Use this type of figure to choose a starting guess when the running time is fixed. Here a density matrix $D$ for a model four-site chain slides down the gradient of $\Omega=\mathrm{Tr}[(3D^2-2D^3)(H-\mu)]$, where $H$ is the Hamiltonian and $\mu$ lies in its gap. The flow stops at $0.4\ \mathrm{eV}^{-1}$. The vertical axis is the energy still to be lost before $D$ reaches $P$, the projector on the filled levels.

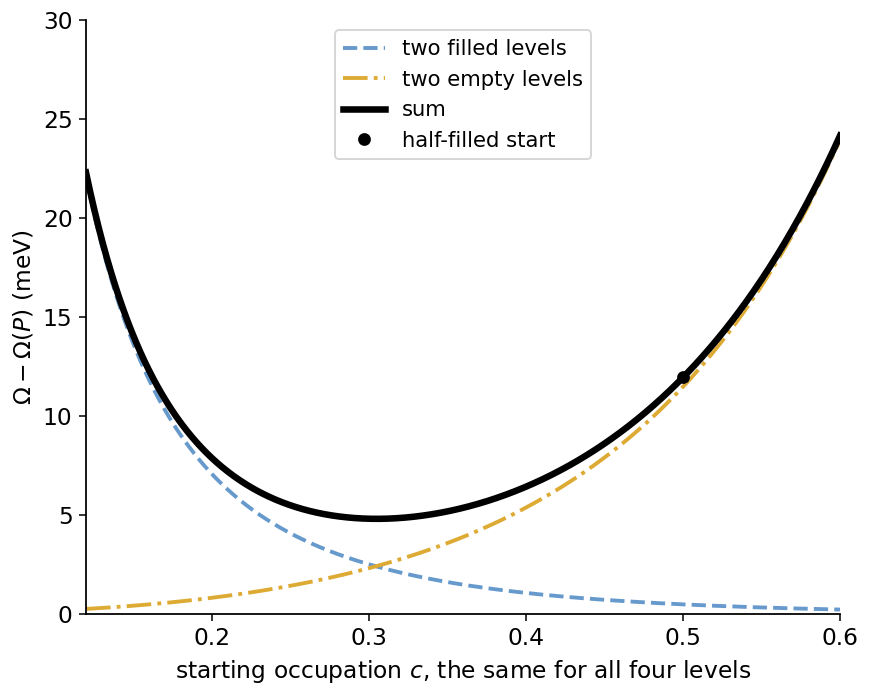

**1. Find which level is late.** Go to the black dot, the half-filled start. The yellow curve carries almost all of the error there. A level's occupation relaxes at a rate proportional to its distance from $\mu$, and the closest level is an empty one, at 1.16 eV. The other three are 1.96 eV or more away, so this one level supplies nearly all of the yellow error. A lower starting occupation $c$ gives it a head start, at the expense of the filled levels.

**2. Use the crossing.** Let $\rho=(1-c)/c$. Near $P$ the error is quadratic in the remaining displacement, so blue scales as $\rho^2$ and yellow as $\rho^{-2}$. Their product is then constant, and their sum is smallest where they are equal. Check that the black curve bottoms out above the crossing.

**3. Predict the best start from one run.** At $c=0.5$, where $\rho=1$, yellow is about 11.5 meV and blue about 0.5 meV. Equality requires

$$\rho^4\approx\frac{11.5}{0.5}=23,\qquad \rho\approx2.2,\qquad c=\frac{1}{1+\rho}\approx0.31.$$

The fourth root makes this forgiving of a rough reading.

**4. Turn a tolerance into a window.** Lay a ruler across at 6 meV. Any $c$ between its two intersections with the black curve will do. For the smallest error, take the crossing, and compare its black value with the dot to see what the choice gains.

Repeat the reading if you change the stopping time. In a longer run the slowest empty level falls further behind the filled ones in relative terms, so the best $c$ moves lower, even as the total error shrinks.